Dear colleague, an avalanche that starts at the middle of one side of your square diode crosses a current threshold later than one that starts at the centre, by

$$\Delta t=\frac{\sqrt2-1}{v}\sqrt{\frac{I}{\pi J}} .$$

Here $I$ is the threshold current, $J$ the current density behind the avalanche front and $v$ the speed of the front. The reason is geometric: the edge avalanche fills a half-disc where the central one fills a disc. Below I derive this step by step, find the thresholds for which it holds, and work out what happens when your light spot misses the edge by a small distance.

## Premises and conventions

The active area is a square of side $a$, viewed from above. All lengths are measured in its plane. The model rests on five premises.

1. **Point seed.** One photon ignites the avalanche at one point of the square. The time $t=0$ is the moment at which the front starts to spread from that point. The delay between photon arrival and this moment is the same for every seed position.
2. **Uniform front.** Ignition spreads sideways at constant speed $v$, the same in all directions and at all places. No point ahead of the front ignites independently.
3. **Saturated interior.** Once the front has passed a point, the current density there is $J$, constant in time and uniform. Ahead of the front it is zero. This presupposes that the diode voltage stays fixed up to the crossing.
4. **Passive boundary.** The front ends at the boundary of the square, and no current flows outside it.
5. **Ideal threshold.** The circuit marks the first time at which the total current reaches $I>0$. It adds no delay that depends on the seed position.

The current is counted as positive in the direction in which the avalanche drives it. A positive walk $\Delta t$ means that the edge event is marked later than the central event, each measured from its own photon arrival. By premises 1 and 5 the common delays cancel in this difference.

## From the front to the current

Which points have ignited at time $t$? By premise 2, a point ignites after the length of the shortest path from the seed, taken inside the square, divided by $v$. A square is convex, so the straight segment from the seed to any other point of the square lies inside it. No path is shorter than that segment. The ignited region is therefore the part of the square within distance

$$r=vt$$

of the seed. Let $A(r)$ be its area. Premises 3 and 4 then give the total current

$$I_{\rm tot}(t)=J\,A(vt).$$

The whole timing problem has become a question about the area of a disc cut by the sides of a square.

Suppose the seed sees the interior of the square through an angle $\theta$, and that the front has met no side other than those that pass through the seed. The ignited region is then a circular sector. At radius $q$ its arc has length $\theta q$, so

$$A(r)=\int_0^r\theta q\,dq=\frac{\theta r^2}{2},
\qquad
I_{\rm tot}(t)=\frac{\theta}{2}Jv^2t^2 .$$

This current rises steadily, so it meets the threshold once. Setting $I_{\rm tot}=I$ and taking the positive root gives

$$t_\theta=\frac1v\sqrt{\frac{2I}{\theta J}} .$$

## Centre and edge

A central seed sees the full angle, $\theta=2\pi$. Its crossing time is

$$t_{\rm c}=\frac1v\sqrt{\frac{I}{\pi J}}=\frac{R}{v},
\qquad R=\sqrt{\frac{I}{\pi J}} .$$

The length $R$ is the radius of the full disc that carries the threshold current. It will serve as the natural unit of length in what follows.

A seed at the middle of a side sees half the plane, $\theta=\pi$. Its crossing time is

$$t_{\rm e}=\frac1v\sqrt{\frac{2I}{\pi J}}=\sqrt2\,t_{\rm c} .$$

Both avalanches must ignite the same area $\pi R^2$ to deliver the same current. The half-disc needs a radius larger by $\sqrt2$ to do so, and at equal front speed it needs a time longer by the same factor. Subtracting,

$$\Delta t=t_{\rm e}-t_{\rm c}=(\sqrt2-1)\frac{R}{v}
=\frac{\sqrt2-1}{v}\sqrt{\frac{I}{\pi J}} .$$

The prefactor is 0.414.

## Which thresholds are allowed

The sector formula requires that no further side has been reached. From the centre, all four sides lie at distance $a/2$, so the condition is $R\le a/2$. From the middle of a side, the two adjacent sides lie at distance $a/2$ and the opposite side at distance $a$. The condition there is $\sqrt2R\le a/2$, which is the stricter of the two. Squaring it and inserting $R^2=I/(\pi J)$ gives

$$I\le I_{\max}=\frac{\pi Ja^2}{8} .$$

At $I=I_{\max}$ the edge front has just reached the adjacent sides. In that case $R=a/(2\sqrt2)$, and the walk is

$$\Delta t_{\max}=\frac{a}{2v}\left(1-\frac1{\sqrt2}\right).$$

This is the largest walk within the range of the formula, because $\Delta t$ grows as $\sqrt I$.

The direction of the departure just above this range also follows. For $I_{\max}<I\le2I_{\max}$ the central disc still fits into the square, so $t_{\rm c}$ is unchanged. The edge half-disc has lost area beyond the adjacent sides, so its front must travel farther than $\sqrt2R$. The walk is then larger than the formula gives.

## If the spot misses the edge

Your spot may land at a distance $d$ from the side instead of on it. Let the seed move along the line that joins the middle of the side to the centre, so that $0\le d\le a/2$. I keep $I\le I_{\max}$.

If $d\ge R$, the full disc of radius $R$ touches no side or just touches one, and the crossing occurs at $t_{\rm c}$. There is no walk. If $d<R$, the near side cuts a cap from the disc before the threshold is reached.

To find the area of the cap, draw the two radii from the seed to the points where the circle meets the side. Let $\varphi$ be the angle between either radius and the perpendicular from the seed to the side. Then

$$\cos\varphi=\frac dr,\qquad 0\le\varphi\le\frac\pi2 .$$

The sector between the two radii has area $r^2\varphi$. The triangle inside it has height $r\cos\varphi$ and base $2r\sin\varphi$, hence area $r^2\sin\varphi\cos\varphi$. The cap is their difference, and the area left inside the square is

$$A=r^2g(\varphi),\qquad g(\varphi)=\pi-\varphi+\sin\varphi\cos\varphi .$$

The threshold is reached when $A=\pi R^2$. In the scaled variables $u=r/R$ and $\delta=d/R$ this condition reads

$$u=\sqrt{\frac{\pi}{g(\varphi)}},\qquad \delta=u\cos\varphi .$$

These two formulas give the entire walk curve, with $\varphi$ as parameter. At $\varphi=0$ they give $\delta=1$ and $u=1$, where the walk vanishes. At $\varphi=\pi/2$ they give $\delta=0$ and $u=\sqrt2$, the edge result. The walk at distance $d$ is

$$\Delta t(d)=(u-1)\frac Rv .$$

No other side interferes. Since $g$ falls from $\pi$ to $\pi/2$ on this interval, $u$ stays between 1 and $\sqrt2$. The front radius at crossing is thus at most $\sqrt2R\le a/2$, while the other three sides lie at least $a/2$ from the seed.

### The slope of the walk curve

How sensitive is the walk to $d$? Start from

$$g'(\varphi)=-1+\cos2\varphi=-2\sin^2\varphi .$$

Differentiating $u^2g=\pi$ with respect to $\varphi$ gives $2u'g+ug'=0$, so

$$\frac{du}{d\varphi}=\frac{u\sin^2\varphi}{g} .$$

For $\delta=u\cos\varphi$ the product rule gives

$$\frac{d\delta}{d\varphi}
=\frac{u\sin^2\varphi\cos\varphi}{g}-u\sin\varphi
=-\frac{u\sin\varphi\,(\pi-\varphi)}{g} .$$

In the last step I used $g-\sin\varphi\cos\varphi=\pi-\varphi$. This derivative is negative for $0<\varphi\le\pi/2$, so each $\delta$ between 0 and 1 belongs to one $\varphi$. Dividing the two derivatives,

$$\frac{du}{d\delta}=-\frac{\sin\varphi}{\pi-\varphi} .$$

At the edge, $\varphi=\pi/2$ and the slope is $-2/\pi$. At $\delta=1$, where $\varphi\to0$, it tends to zero, so the walk curve joins its flat part without a kink.

The function $\sin\varphi/(\pi-\varphi)$ increases with $\varphi$ on this interval, because its derivative

$$\frac{\cos\varphi}{\pi-\varphi}+\frac{\sin\varphi}{(\pi-\varphi)^2}$$

is positive. As $\delta$ increases, $\varphi$ decreases, and the negative slope rises towards zero. The curve $u(\delta)$ is therefore convex. It lies above its tangent at the edge and below the chord between its end points:

$$\sqrt2-\frac{2\delta}{\pi}\;\le\;u\;\le\;\sqrt2-(\sqrt2-1)\delta .$$

Subtracting 1 and multiplying by $R/v$ turns this into bounds on the walk, valid for $0\le d\le R$:

$$\Delta t-\frac{2d}{\pi v}\;\le\;\Delta t(d)\;\le\;\Delta t\left(1-\frac dR\right).$$

Here $\Delta t$ without an argument is the edge value $\Delta t(0)$. A placement error $d$ therefore shortens the measured walk by at most $2d/(\pi v)$. This bound contains neither the threshold nor the current density.

## What the walk tells you about the diode

Squaring the edge result and solving for the diode parameters gives

$$Jv^2=\frac{(\sqrt2-1)^2I}{\pi\,\Delta t^2} .$$

Edge walks measured at different thresholds within the allowed range all return this same product. They cannot separate $J$ from $v$. A second quantity can: once the whole square has ignited, premise 3 gives the current $Ja^2$. If the voltage stays fixed that far, this plateau yields $J$, and the walk then yields $v$.

The threshold also sets the effect of current noise. For either seed $I_{\rm tot}$ is proportional to $t^2$, so the slope at the crossing is

$$\frac{dI_{\rm tot}}{dt}=\frac{2I}{t_\theta} .$$

A small current error $\delta I$ then shifts the crossing time by the magnitude $t_\theta|\delta I|/(2I)$, to first order. For equal current errors the edge event has a timing error larger by $\sqrt2$, since $t_{\rm e}=\sqrt2\,t_{\rm c}$. Because $t_\theta$ grows as $\sqrt I$, this error falls as $1/\sqrt I$ when you raise the threshold, while the walk grows as $\sqrt I$. For a fixed current error, the threshold thus trades one against the other.

## Numbers for the square diode

Take a model of a square silicon single-photon avalanche diode with side $a=$ 50 µm and a threshold of $I=$ 0.5 mA. I assume a front speed $v=$ 20 µm/ns and a saturated current density $J=$ 400 A/cm². The times below belong to this model, since they rest on the two assumed values.

First the range. The largest allowed threshold is $I_{\max}=\pi Ja^2/8=$ 3.93 mA, and the chosen threshold lies below it. The disc that carries the threshold current has radius $R=$ 6.31 µm. The half-disc at the edge has radius $\sqrt2R=$ 8.92 µm, less than the 25 µm to the adjacent sides.

The crossing times and their difference follow:

| Seed | Crossing time (ps) | Walk relative to centre (ps) |
|---|---:|---:|
| Centre | 315 | 0 |
| Middle of a side | 446 | 131 |
| 2 µm inside that side | 388 | 72.1 |

For the last row I solved $u^2g(\varphi)=\pi$ with $\cos\varphi=\delta/u$ and $\delta=d/R=$ 0.317. The resulting walk lies between the two bounds derived above, 67.0 ps and 89.2 ps.

The plot below shows the walk and its two bounds against the distance $d$ from the side, for $I=$ 0.5 mA, $v=$ 20 µm/ns and $J=$ 400 A/cm². The walk leaves its edge value along the tangent, then bends away from it and flattens towards zero as $d$ approaches $R$. The lower bound is cut off at zero, since the walk is never negative.

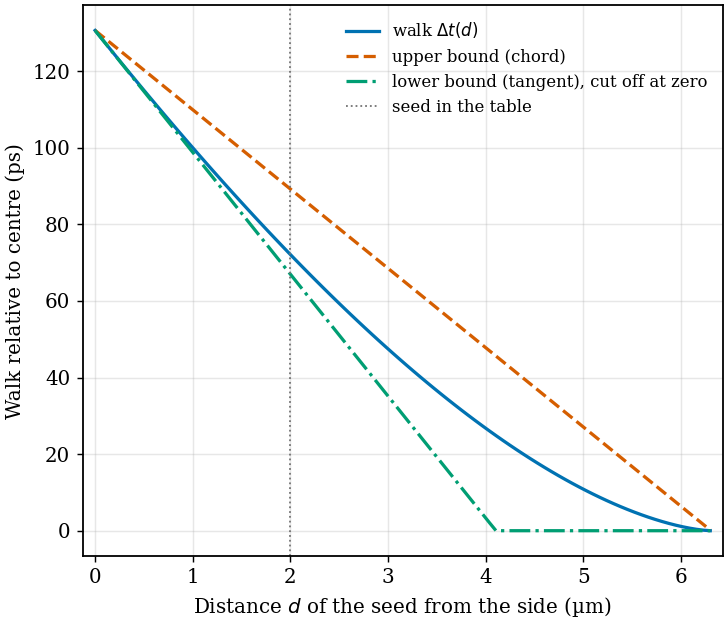

For a photon at the middle of the side, the model thus gives a timing walk of **131 ps** relative to a photon at the centre.